# Can coherence push the free energy below that of the Gibbs state?

Take the vibration of an N₂ molecule with a vibrational temperature of 2000 K in a bath at 300 K. I assign it the free energy

$$F[\rho]=\operatorname{Tr}\rho H+kT\operatorname{Tr}\rho\ln\rho ,$$

with $T$ the bath temperature. For diagonal $\rho$ I can minimise over the populations. But what if $\rho$ does not commute with $H$? Could off-diagonal elements lower $F$ further? What is the smallest example I can check by hand?

## Answer

They cannot: every state other than the Gibbs state has a higher $F$. Two levels are the fewest for which $\rho$ and $H$ can fail to commute, and that case can be solved in closed form.

### The excess is a relative entropy

Assume a finite-dimensional state space and $T>0$. Write $\beta=1/kT$ and take $0\ln0=0$. The Gibbs state $\rho_{\rm eq}=e^{-\beta H}/Z$, with $Z=\operatorname{Tr}e^{-\beta H}$, satisfies $H=-kT\ln\rho_{\rm eq}-kT\ln Z$. Inserting this into $F$ and using $\operatorname{Tr}\rho=1$ gives

$$F[\rho]-F_{\rm eq}=kT\,D(\rho\|\rho_{\rm eq}),\tag{1}$$

where $F_{\rm eq}=-kT\ln Z$ and $D(\rho\|\sigma)=\operatorname{Tr}\rho(\ln\rho-\ln\sigma)$. No commutation was used. It remains to find the sign of $D$.

### Two levels

Model the vibration by the levels $v=0,1$ alone, with an assumed spacing $\varepsilon/k=$ 3400 K, so that $\varepsilon=$ 293 meV. Choose the phase of $|1\rangle$ to make the coherence $c$ real and non-negative. Any state is then

$$H=\begin{pmatrix}0&0\\0&\varepsilon\end{pmatrix},\qquad \rho=\begin{pmatrix}1-p&c\\c&p\end{pmatrix}=\frac12\begin{pmatrix}1+r\cos\theta&r\sin\theta\\r\sin\theta&1-r\cos\theta\end{pmatrix},$$

with $0\le r\le1$ and $0\le\theta\le\pi$. The commutator $[H,\rho]$ has off-diagonal elements $\mp\varepsilon c$. The eigenvalues of $\rho$ are $\lambda_\pm=(1\pm r)/2$, where $r=\sqrt{(1-2p)^2+4c^2}$, so

$$F=\varepsilon p-TS,\qquad S=-k(\lambda_+\ln\lambda_++\lambda_-\ln\lambda_-).\tag{2}$$

The Gibbs state has $\theta=0$ and $r=s\equiv\tanh(\beta\varepsilon/2)$. Its logarithm is diagonal, which gives

$$\operatorname{Tr}\rho\ln\rho_{\rm eq}=\frac{1+r\cos\theta}{2}\ln\frac{1+s}{2}+\frac{1-r\cos\theta}{2}\ln\frac{1-s}{2}.$$

Subtract this from $-S/k$ and use $\ln[(1+s)/(1-s)]=\beta\varepsilon$:

$$\boxed{F-F_{\rm eq}=kT\,D=kT\,d(r,s)+\frac{\varepsilon r}{2}(1-\cos\theta)}\tag{3}$$

with

$$d(r,s)=\frac{1+r}{2}\ln\frac{1+r}{1+s}+\frac{1-r}{2}\ln\frac{1-r}{1-s}.$$

The first term is the cost of having the wrong eigenvalues. Both $d$ and $\partial_r d=\operatorname{artanh}r-\operatorname{artanh}s$ vanish at $r=s$, and $\partial_r^2d=1/(1-r^2)\ge1$. Hence $d\ge(r-s)^2/2$.

The second term is the cost of having the wrong eigenvectors, and it is non-negative too. For the sum to vanish, the first term requires $r=s>0$, and the second then requires $\theta=0$. That is the Gibbs state.

### Numbers

Define the vibrational temperature $T_v$ by $p/(1-p)=e^{-\varepsilon/kT_v}$. At 2000 K the model has $p=$ 0.154, against 1.20 × 10⁻⁵ in equilibrium with the bath. Compare three states:

- **A** is thermal at $T_v$, with $c=0$.
- **B** has the populations of A and a coherence $c=$ 0.3.
- **C** has the eigenvalues of A, but $\theta=\pi/2$.

The last column comes directly from (2), and the two before it are the terms of (3). Energies are in meV, and all values belong to the two-level model.

| State | $r$ | $\theta$ (rad) | $S/k$ | Eigenvalue term | Eigenvector term | $F-F_{\rm eq}$ |
|---|---|---|---|---|---|---|
| A | 0.691 | 0 | 0.430 | 34.13 | 0 | 34.13 |
| B | 0.915 | 0.715 | 0.176 | 7.89 | 32.83 | 40.72 |
| C | 0.691 | $\pi/2$ | 0.430 | 34.13 | 101.24 | 135.37 |

With $kT=$ 25.85 meV, the relative entropies are 1.32, 1.58 and 5.24.

B has the same energy and vibrational temperature as A. Its coherence increases $r$ and lowers the entropy, which *raises* $F$ by 6.59 meV. C has the same entropy as A, and its additional 101 meV is all energy.

The coherence $c$ runs in the figure from zero almost to its pure-state limit $\sqrt{p(1-p)}=$ 0.361, with the population fixed at $p=$ 0.154 and the bath at 300 K. As $c$ grows, the eigenvalue term of (3) falls, but the eigenvector term rises by more. Their sum $F-F_{\rm eq}$ is therefore lowest at $c=0$, which is state A.

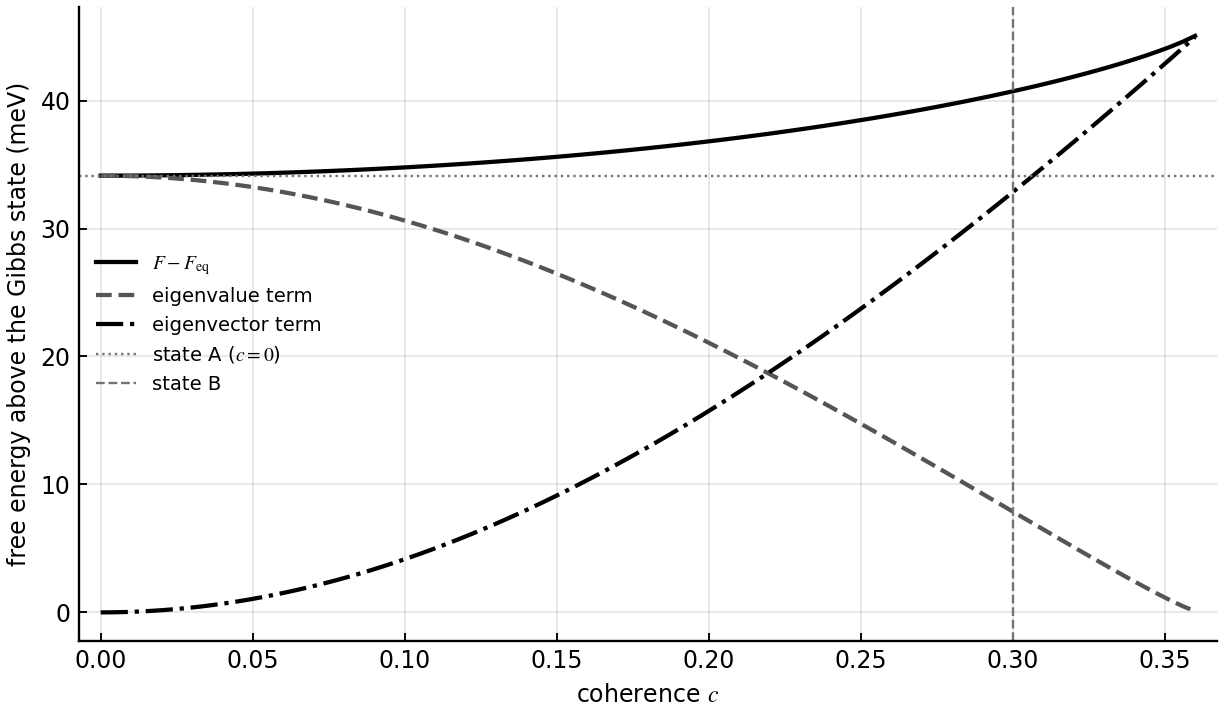

### The general statement

**Klein's inequality** says that density matrices $\rho$ and $\sigma$, with $\sigma$ positive definite, obey $D(\rho\|\sigma)\ge0$, with equality if and only if $\rho=\sigma$.

To prove it, let $\rho|a_i\rangle=\lambda_i|a_i\rangle$ and $\sigma|b_j\rangle=q_j|b_j\rangle$ in orthonormal bases. The overlaps $w_{ij}=|\langle a_i|b_j\rangle|^2$ sum to one along each row and each column, so

$$D=\sum_{i,j}w_{ij}\left[\lambda_i\ln\frac{\lambda_i}{q_j}-\lambda_i+q_j\right].\tag{4}$$

Each bracket equals $q_j(t\ln t-t+1)$ with $t=\lambda_i/q_j$. This strictly convex function of $t$ has its minimum, zero, at $t=1$, so $D\ge0$. If $D=0$, every pair has $w_{ij}=0$ or $\lambda_i=q_j$. Then $\langle a_i|\rho-\sigma|b_j\rangle=(\lambda_i-q_j)\langle a_i|b_j\rangle=0$ for all $i,j$, so $\rho=\sigma$.

In the two-level model, $w_{ij}$ is $\cos^2(\theta/2)$ on the diagonal and $\sin^2(\theta/2)$ off it, and (4) multiplied by $kT$ becomes (3). In any finite dimension, non-commutation enters through these non-negative weights, which cannot change the sign. With (1), this is the **Gibbs minimum principle**: $F[\rho]\ge F_{\rm eq}$, with equality only for $\rho=\rho_{\rm eq}$.

For exchange of particles at chemical potential $\mu$, replace $H$ by $H-\mu N$, with $N$ the number operator. Set $\Xi=\operatorname{Tr}e^{-\beta(H-\mu N)}$ and $\rho_\mu=e^{-\beta(H-\mu N)}/\Xi$. The steps leading to (1) give

$$\Omega[\rho]\equiv\operatorname{Tr}\rho(H-\mu N)+kT\operatorname{Tr}\rho\ln\rho=-kT\ln\Xi+kT\,D(\rho\|\rho_\mu),$$

so the grand canonical state $\rho_\mu$ is the unique minimiser of $\Omega$.